Lecturer: Here is the problem. A model of a SiGe heterojunction bipolar transistor works in common-emitter connection at f = 77 GHz. At its bias point the transit frequency is fT = 300 GHz. The transistor and the signal source are both at the reference temperature T₀ = 290 K. As assumed parameters of the model, take a collector current IC = 2 mA, a current gain β = 500 and a base resistance rb = 10 Ω. Find the following.

(a) The minimum noise factor and the source impedance that yields it.

(b) The short form of that result for large β and small rb, and its error at this bias point.

(c) The noise factor with a resistive source of 50 Ω, and with a source conjugately matched to the input.

(d) The collector current that makes the minimum noise factor lowest, if an assumed part Cj = 10 fF of the input capacitance is independent of current and the rest is proportional to it.

Student: Those data don't yet fix a circuit. Which elements are in it?

Lecturer: The base terminal leads through rb to an internal base node. Between that node and the grounded emitter lie a resistance rπ and a capacitance Cπ in parallel, with the small-signal voltage v across them. A current gm v flows into the collector, with gm real and independent of frequency. The model has no base-collector capacitance, no emitter or collector resistance and no output conductance.

The collector current is proportional to exp(qV/kT₀), where V is the internal base-emitter voltage, q the elementary charge and k Boltzmann's constant. The base current is IB = IC/β with constant β. Differentiating both currents with respect to V gives

gm = qIC/(kT₀),   rπ = β/gm.

Phasors vary as exp(+jωt) with ω = 2πf, so a positive reactance is inductive. I define the transit frequency by fT = gm/(2πCπ). The admittance between the internal base and the emitter is then

Yπ = 1/rπ + jωCπ = gm y,   y = δ + ju,   (1)

with the abbreviations δ = 1/β and u = f/fT. The current gain from base to collector is gm/Yπ = 1/y. Every result we obtain belongs to this model with its assumed parameters.

Student: And where does the noise enter?

Lecturer: In four places. The source has the impedance Zs = Rs + jXs with Rs > 0, and a thermal noise voltage es in series with it. The base resistance has a thermal noise voltage eb in series. A shot noise current ib is injected into the internal base node, and a shot noise current ic flows in parallel with gm v. We take all four to be white and mutually independent. Nyquist's formula applies in its classical form when hf ≪ kT₀, with h Planck's constant, and here hf/(kT₀) = 0.013. Together with Schottky's formula for independently crossing carriers it gives the one-sided spectral densities

S(es) = 4kT₀Rs,
S(eb) = 4kT₀rb,
S(ib) = 2qIB = 2kT₀gm δ,
S(ic) = 2qIC = 2kT₀gm.   (2)

Student: You have left out a resistor. Why doesn't rπ get its own thermal noise current, 4kT₀/rπ?

Lecturer: Because rπ is the slope of the relation between base current and junction voltage, and the fluctuation of that current is already ib. By (2) its density is 2kT₀/rπ. A further source for rπ would count the same junction twice.

Student: Then define the noise factor. I would expect it to depend on the load, and you haven't given one.

Lecturer: The noise factor F is the spectral density of the output noise from all four sources, divided by the part that comes from es. The noise figure is NF = 10 log₁₀ F, in dB. In our circuit the output is a current source and nothing feeds back to the input, so a load multiplies all four contributions by the same factor and drops out of the ratio. We may therefore calculate the short-circuit output current.

Write Z = Zs + rb for the whole impedance between the source voltage and the internal base. Kirchhoff's current law at that node reads

(es + eb − v)/Z + ib = Yπ v,

so that v = (es + eb + Z ib)/(1 + YπZ). The output current is gm v + ic, or

iout = [gm/(1 + YπZ)] × [es + eb + Z ib + (1 + YπZ) ic/gm].   (3)

The second bracket expresses every source as a voltage in series with es.

Student: I object to its last term. The collector noise is made at the output, and it cannot know what I connect to the base.

Lecturer: Its contribution to iout is indeed just ic, whatever the source. But the contribution of es, with which we compare it, carries the factor gm/(1 + YπZ). A source impedance that passes the signal poorly makes the same collector noise count for more.

Since the four sources are independent, their densities add, each weighted with the squared magnitude of its coefficient. Insert (2) and divide by 4kT₀Rs:

F = 1 + rb/Rs + gm δ|Z|²/(2Rs) + |1 + YπZ|²/(2gm Rs).   (4)

The three terms after the 1 are the thermal noise of rb, the base shot noise and the collector shot noise. The temperature has cancelled because the transistor and the source share T₀. As gm is in siemens and Z in ohms, each term is a pure number.

Student: So for part (a) I make Rs large, and rb/Rs goes away.

Lecturer: Then both shot noise terms grow in proportion to Rs, because |Z|² grows as Rs². To find the balance, measure all impedances in units of 1/gm:

ρ = gm Rs,   x = gm Xs,   b = gm rb.

Then YπZ = (δ + ju)(ρ + b + jx), and

|1 + YπZ|² = 1 + 2δ(ρ + b) − 2ux + (δ² + u²)[(ρ + b)² + x²].

The base shot noise adds δ[(ρ + b)² + x²] to this over the same denominator 2ρ. With

a = δ + δ² + u²

equation (4) becomes

F = 1 + {1 + 2b + 2δ(ρ + b) − 2ux + a[(ρ + b)² + x²]}/(2ρ).   (5)

Complete the square in x by writing ax² − 2ux = a(x − u/a)² − u²/a, and sort the rest by powers of ρ:

F = 1 + δ + ab + (D + aρ²)/(2ρ) + a(x − u/a)²/(2ρ),

D = 1 − u²/a + 2b(1 + δ) + ab².

D is positive, since a exceeds u².

Student: Now you will optimize x and then ρ. How do I know that this finds the lowest value over all passive sources?

Lecturer: Complete the second square as well. With ρ₀ = √(D/a) we have (D + aρ²)/(2ρ) = √(aD) + a(ρ − ρ₀)²/(2ρ), and hence

F = 1 + δ + ab + √(aD) + a[(ρ − ρ₀)² + (x − u/a)²]/(2ρ).   (6)

For ρ > 0 the last term cannot be negative, and it vanishes at the single point ρ = ρ₀, x = u/a. That point is the global minimum.

To tidy the root, put w = ab. Since a − u² = δ + δ²,

aD = δ + δ² + 2w(1 + δ) + w² = δ + 2w + (δ + w)².

Call the square root of this Λ. The minimum noise factor is

Fmin = 1 + δ + w + Λ,
Λ = √[δ + 2w + (δ + w)²],
w = gm rb (1/β + 1/β² + f²/fT²),   (7)

and the source impedance Zopt = Ropt + jXopt that yields it has

Ropt = Λ/(a gm),   Xopt = u/(a gm).   (8)

Within the model we have made no approximation, so (7) and (8) hold for any positive β and any rb and f.

Student: Let me put in the numbers. The thermal voltage is kT₀/q = 25.0 mV, so

gm = 2 mA / 25.0 mV = 80.0 mS,
rπ = β/gm = 6250 Ω,
Cπ = gm/(2πfT) = 42.5 fF.

The pure numbers are

δ = 0.00200,
u = 77 GHz / 300 GHz = 0.2567,
b = 80.0 mS × 10 Ω = 0.800,
a = 0.06788,
w = 0.05433,
Λ = 0.3374.

Then (7) gives

Fmin = 1 + 0.00200 + 0.0543 + 0.337 = 1.394,

which is NFmin = 1.44 dB. With a gm = 5.43 mS, equation (8) gives Ropt = 62.1 Ω and Xopt = 47.2 Ω. The reactance is that of a series inductance Xopt/ω = 97.7 pH. But after so many abbreviations I would like to see the result come out of the noise densities themselves.

Lecturer: Then go back to the second bracket of (3). At the optimum, |Z| = 86.2 Ω and |1 + YπZ|² = 2.22. The four voltage densities in series with the source are

source, 4kT₀Ropt = 9.95 × 10⁻¹⁹ V²/Hz,
base resistance, 4kT₀rb = 1.60 × 10⁻¹⁹ V²/Hz,
base shot noise, 2qIB|Z|² = 9.52 × 10⁻²¹ V²/Hz,
collector shot noise, 2qIC|1 + YπZ|²/gm² = 2.22 × 10⁻¹⁹ V²/Hz.

Divide each by the first and add:

F = 1 + 0.161 + 0.00958 + 0.223 = 1.394.

This agrees with (7). Of the transistor's three contributions the collector shot noise is the largest and the base shot noise the smallest.

Student: Then something is wrong with (7). If I set rb = 0, I get w = 0 and

Fmin = 1 + δ + √[δ(1 + δ)] = 1.047.

That is a drop of 0.347, although the thermal noise of rb contributes just 0.161 to your sum. And the frequency has disappeared, although Cπ still shunts the input.

Lecturer: Besides supplying thermal noise, rb is part of Z in both shot noise terms of (4), and the optimum source moves when you remove it. The mechanism is plainest in the limit δ → 0, where the base shot noise vanishes and the optimum reactance is x = 1/u, that is Xs = 1/(ωCπ). The source inductance then resonates with Cπ, and 1 + YπZ = ju(ρ + b). Equation (4) reduces to

F = 1 + b/ρ + u²(ρ + b)²/(2ρ).

If b = 0, the collector term is u²ρ/2. At any frequency you can make it as small as you like by lowering the source resistance, because a less damped resonance builds up a larger voltage v from a given available signal power.

A base resistance obstructs this in two ways. It adds its own noise b/ρ, and it damps the resonance, so that the collector term too diverges as ρ → 0. The optimum is forced to a larger source resistance, where the collector noise counts for more. With our finite β, equation (8) gives Ropt = 8.24 Ω without base resistance, against 62.1 Ω with it. In (7) the frequency enters through w alone, and w is proportional to rb.

Student: All right. For part (b), what do I drop?

Lecturer: Suppose that δ ≪ 1 and w ≪ 1. Drop δ² beside δ in a, drop (δ + w)² beside δ + 2w under the root, and drop w outside the root, where it stands beside Λ ≥ √(2w). What remains is the short form

Fshort = 1 + 1/β + √[2gm rb (1/β + f²/fT²) + 1/β].   (9)

Call its root Λ₀. Our data give Λ₀ = 0.3326 and Fshort = 1.335, or 1.25 dB.

Student: That looks inconsistent. You keep δ = 0.00200 outside the root and throw away w = 0.0543, which is larger.

Lecturer: It is, and so the presence of 1/β in (9) does not make the formula accurate to that order. We can write the error down. Since Λ² − Λ₀² = (δ + w)² + 2bδ²,

Fmin − Fshort = w + [(δ + w)² + 2bδ²]/(Λ + Λ₀).   (10)

The right side is positive, so the short form underestimates the noise. Here the difference is 0.0591, of which w supplies 0.0543 and the fraction supplies 0.0047. Restoring the single term w thus removes most of the error.

For a general bound with rb > 0, compare (10) with the excess noise Fmin − 1, which exceeds Λ. Use Λ + Λ₀ > Λ, and note that Λ² is at least as large as each of 2w, δ + w and 2bδ. The three pieces then obey

w/Λ ≤ √(w/2),
(δ + w)²/Λ² ≤ δ + w,
2bδ²/Λ² ≤ δ,

and adding them gives

(Fmin − Fshort)/(Fmin − 1) < √(w/2) + w + 2δ.   (11)

Student: Your condition is on w, but the problem speaks of a small rb. Small compared with what?

Lecturer: With the impedance 1/|Yπ| of the internal base. Because δ ≤ |y|, we have a = δ + |y|² ≤ |y|(1 + |y|), and b|y| is just rb|Yπ|. As long as the current gain 1/|y| is at least 1, it follows that

w ≤ 2rb|Yπ|.

So, at a current gain of at least 1, β ≫ 1 and rb ≪ 1/|Yπ| together make the right side of (11) small and are sufficient for (9).

In our problem the current gain is 3.90 and 1/|Yπ| = 48.7 Ω, so rb|Yπ| = 0.205. The bound (11) allows an error of 22 percent of the excess noise. The actual error is 15 percent, which amounts to 0.19 dB in the noise figure.

Student: For part (c), do I have to start again from (4)?

Lecturer: No, (6) already contains the answer. Restore the units in its last term:

F = Fmin + Gn|Zs − Zopt|²/Rs,   Gn = a gm/2.   (12)

The conductance Gn = 2.72 mS sets the penalty for missing the optimum. For the resistive source of 50 Ω the distance is |Zs − Zopt| = 48.8 Ω, so

F = 1.394 + 2.72 mS × (48.8 Ω)² / 50 Ω = 1.523,

or 1.83 dB.

Student: The conjugate match has to do better than that. It delivers the most signal power to the input, so it should give the best ratio of signal to noise.

Lecturer: Work it out. The input impedance is

Zin = rb + 1/Yπ = rb + (δ − ju)/(gm|y|²),

so the matched source has Rs = 10.4 Ω and Xs = 48.7 Ω. Its distance from Zopt is 51.7 Ω, and (12) gives F = 2.094, or 3.21 dB. That is worse than the resistive source.

Student: Then where does my argument fail?

Lecturer: It covers one of the three terms in (4). Since 1 + YπZ = Yπ(Zs + Zin), the collector term is

|Yπ|²|Zs + Zin|²/(2gm Rs),

and this is smallest when Zs is the complex conjugate of Zin. The match does lower that term, from 0.223 at the noise optimum to 0.109. But eb is in series with es, so the two reach the output with the same factor, and their ratio of densities rb/Rs gains nothing from a better power transfer. At the match Rs is just above rb, and this term rises from 0.161 to 0.963. The base shot noise adds 0.0215, and the three terms together with the 1 give the same F = 2.094.

The reactances differ for a similar reason. The collector term is smallest at Xs = 48.7 Ω and the base shot noise term at Xs = 0, so their sum is smallest in between, at Xopt = 47.2 Ω.

Student: Part (d) seems to have no answer. By (7), w is proportional to gm, so I lower the current and the noise keeps falling.

Lecturer: You are holding fT fixed, and under the premise of part (d) it changes with the current. Write

Cπ = Cj + gm τ,

where τ is a constant time, and keep β, rb and Cj constant too. The given bias point fixes

τ = 1/(2πfT) − Cj/gm = 0.531 ps − 0.125 ps = 0.406 ps.

At any other current, u = ωCπ/gm = ωτ + ωCj/gm, which grows as the current falls. Inserting this in w = gm rb (δ + δ² + u²) gives

w = rb [κ²gm + 2ω²τCj + ω²Cj²/gm],   κ = √(δ + δ² + ω²τ²).   (13)

The first term rises with gm and the last one falls.

Student: Even so, you are about to minimize w, and the question is about Fmin.

Lecturer: At fixed β the current enters (7) through w alone, and both w and Λ increase with w. The two minima therefore lie at the same current. The first and last terms of (13) have a product that is independent of gm, so their sum is least when they are equal. Marking the new bias point with a prime,

gm′ = ωCj/κ,   w′ = 2rb ωCj (κ + ωτ).   (14)

The base resistance scales w′ but has no influence on the best current.

Student: Then I have ωCj = 4.84 mS, ωτ = 0.196 and κ = 0.201. Equation (14) gives gm′ = 24.0 mS, so

IC′ = gm′kT₀/q = 24.0 mS × 25.0 mV = 0.601 mA.

With w′ = 0.0385, equation (7) gives Λ′ = 0.284 and Fmin′ = 1.324, or 1.22 dB. But the transit frequency has dropped to

fT′ = 1/[2π(τ + Cj/gm′)] = 194 GHz.

How can the slower transistor be the quieter one?

Lecturer: Because (7) depends on the product w = a gm rb. The lower transit frequency raises a by a factor of 2.36, while gm falls by the larger factor 3.33, so w decreases. To obtain the lower noise you must also change the source, since (8) now gives Ropt′ = 73.8 Ω and Xopt′ = 103 Ω.

At 77 GHz the model thus has a minimum noise figure of 1.44 dB at the stated bias of 2 mA, where fT = 300 GHz, and its lowest minimum noise figure is 1.22 dB, at 0.601 mA.

The collector current is varied in the plot of NFmin, with f = 77 GHz, β = 500 and rb = 10 Ω held fixed and the source set to its optimum at every current. With Cj = 10 fF and τ = 0.406 ps the full result (7) passes through a broad minimum at 0.601 mA, and the short form (9) lies below it throughout. If you hold fT at 300 GHz instead, you get the curve that crosses the full result at the stated bias and keeps falling as the current is lowered.

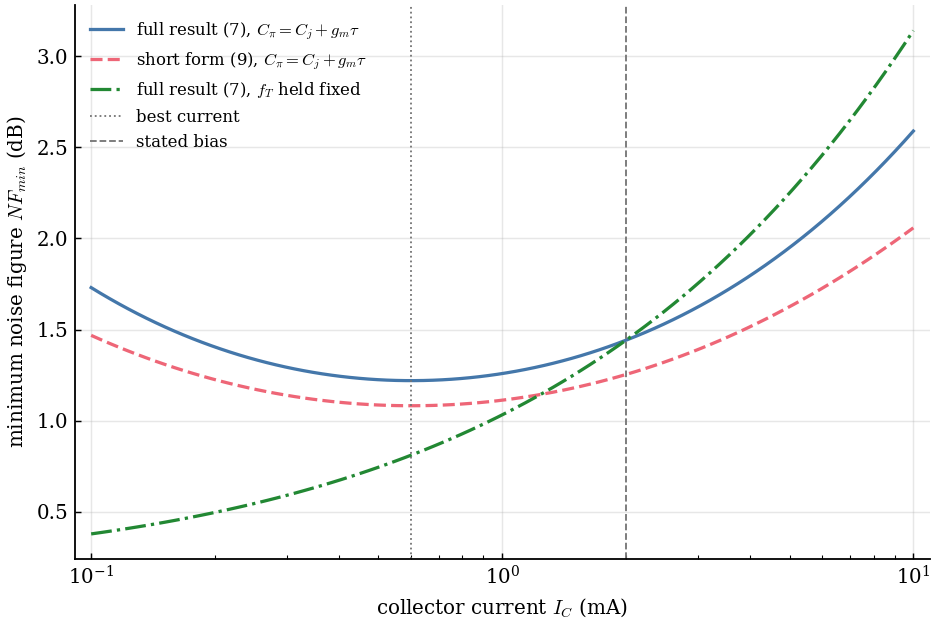

